## The uniform-dose assumption behind the optimum ion dose

In a Cl$_2$/Ar$^+$ etching cycle on InP, let chlorination leave $N$ modified sites per area. A dose $D$ of ions per area then removes them. Let $Y_m$ and $Y_b$ be the numbers of sites removed per ion from a fully modified and a fully bare surface. Both yields are constant during the step, and a site whose modified unit has gone stays bare.

**Where the assumption enters.** The modified fraction $\theta$ obeys $N\,d\theta/dD=-Y_m\theta$ with $\theta(0)=1$. With $x=Y_mD/N$ and $q=Y_b/Y_m$, this gives $\theta=e^{-x}$. The error per initial modified site counts residue and sputtered bare sites with equal weight:

$$
f(x)=e^{-x}+q\int_0^x(1-e^{-t})\,dt=(1+q)e^{-x}+qx-q .
$$

Setting $f'(x)=0$ gives

$$
x_0=\ln(1+1/q),\qquad D^*=\frac{N}{Y_m}\,x_0,\qquad f(x_0)=q\,x_0 .
$$

Since $f''(x)=(1+q)e^{-x}>0$, this is the minimum. Using one $x$ for the whole surface assumes that every region receives the same dose.

**Dropping it.** Let the local dose be $D(1+s)$, where $D$ is now the mean over the surface. Take $s=wu$ with $0<w<1$, where $u$ has a fixed symmetric distribution on $[-1,1]$, and write $\sigma^2=\langle s^2\rangle$. The term linear in dose keeps its mean, but the exponential does not:

$$
\langle e^{-x(1+s)}\rangle=e^{-x}\left[1+\tfrac12\sigma^2x^2+O(w^4)\right].
$$

The mean error is therefore

$$
\bar f(x)=f(x)+\tfrac12\sigma^2(1+q)x^2e^{-x}+O(w^4).
$$

At $x_0$, $(1+q)e^{-x_0}=q$, so $f''(x_0)=q$. The derivative of the added term there is $\tfrac12\sigma^2q(2x_0-x_0^2)$. Dividing its negative by $f''(x_0)$ gives the shift of the minimum:

$$
\delta x=\tfrac12\sigma^2x_0(x_0-2),\qquad \frac{\delta D^*}{D^*}=\tfrac12\sigma^2(x_0-2).
$$

Because $f'(x_0)=0$, the shift does not change the least error at order $\sigma^2$. The added term alone does:

$$
\delta f_{\min}=\tfrac12\sigma^2q\,x_0^2,\qquad \frac{\delta f_{\min}}{f(x_0)}=\tfrac12\sigma^2x_0 .
$$

Nonuniformity thus raises the least error. At order $\sigma^2$, it raises the optimum mean dose if $x_0>2$, that is, if $q<1/(e^2-1)$, and lowers it if $x_0<2$.

Dropping the uniform-dose assumption changes the optimum mean dose and the least error by the relative amounts plotted here against $q$, at order $\sigma^2$ and divided by $\sigma^2$. The dose curve crosses zero at $q=1/(e^2-1)\approx$ 0.157, while the error curve stays positive over the whole range shown.

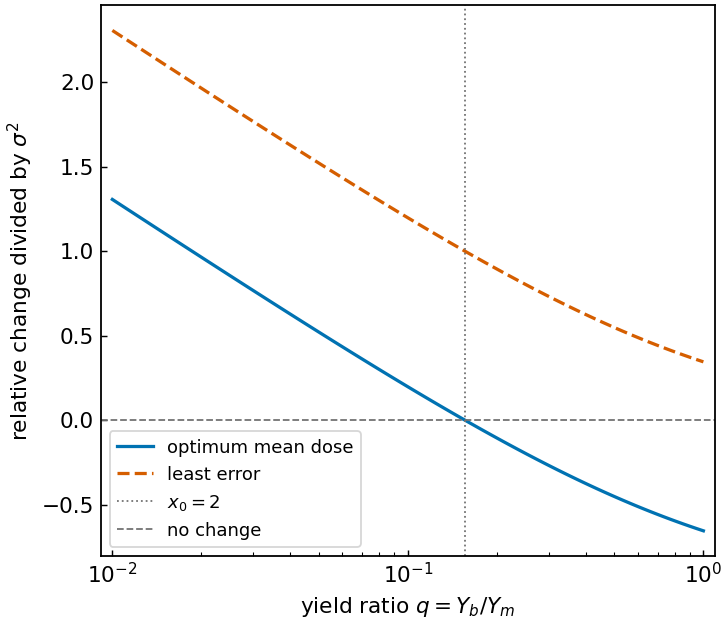

**Size in the InP cycle.** For a model of the cycle at 40 eV, take assumed yields $Y_m=$ 0.5 and $Y_b=$ 0.02, and an assumed site density $N=$ 10¹⁵ cm$^{-2}$. Let $s$ be uniformly distributed between $-w$ and $w$, with assumed $w=$ 0.2. Then $\sigma^2=w^2/3$, and the average is known in closed form:

$$
\langle e^{-xs}\rangle=\frac{\sinh(wx)}{wx}.
$$

The uniform-dose optimum is $x_0=$ 3.26, or $D^*=$ 6.52 × 10¹⁵ cm$^{-2}$, with an error of 0.130 per modified site. The table compares the first correction with numerical minimisation of the closed-form mean error.

| Relative change | First correction | Full minimisation |
|---|---:|---:|
| Optimum mean dose | 0.839 % | 0.842 % |
| Least error | 2.17 % | 2.21 % |

Keeping the old dose $D^*$ on the nonuniform surface costs, to leading order, $\tfrac12q(\delta x)^2$ per modified site, which is of order $\sigma^4$. In this model the full cost is 0.011 % of the uniform-dose error. Retuning the mean dose therefore recovers little of the added error; reducing $\sigma$ lowers it in proportion to $\sigma^2$ at leading order.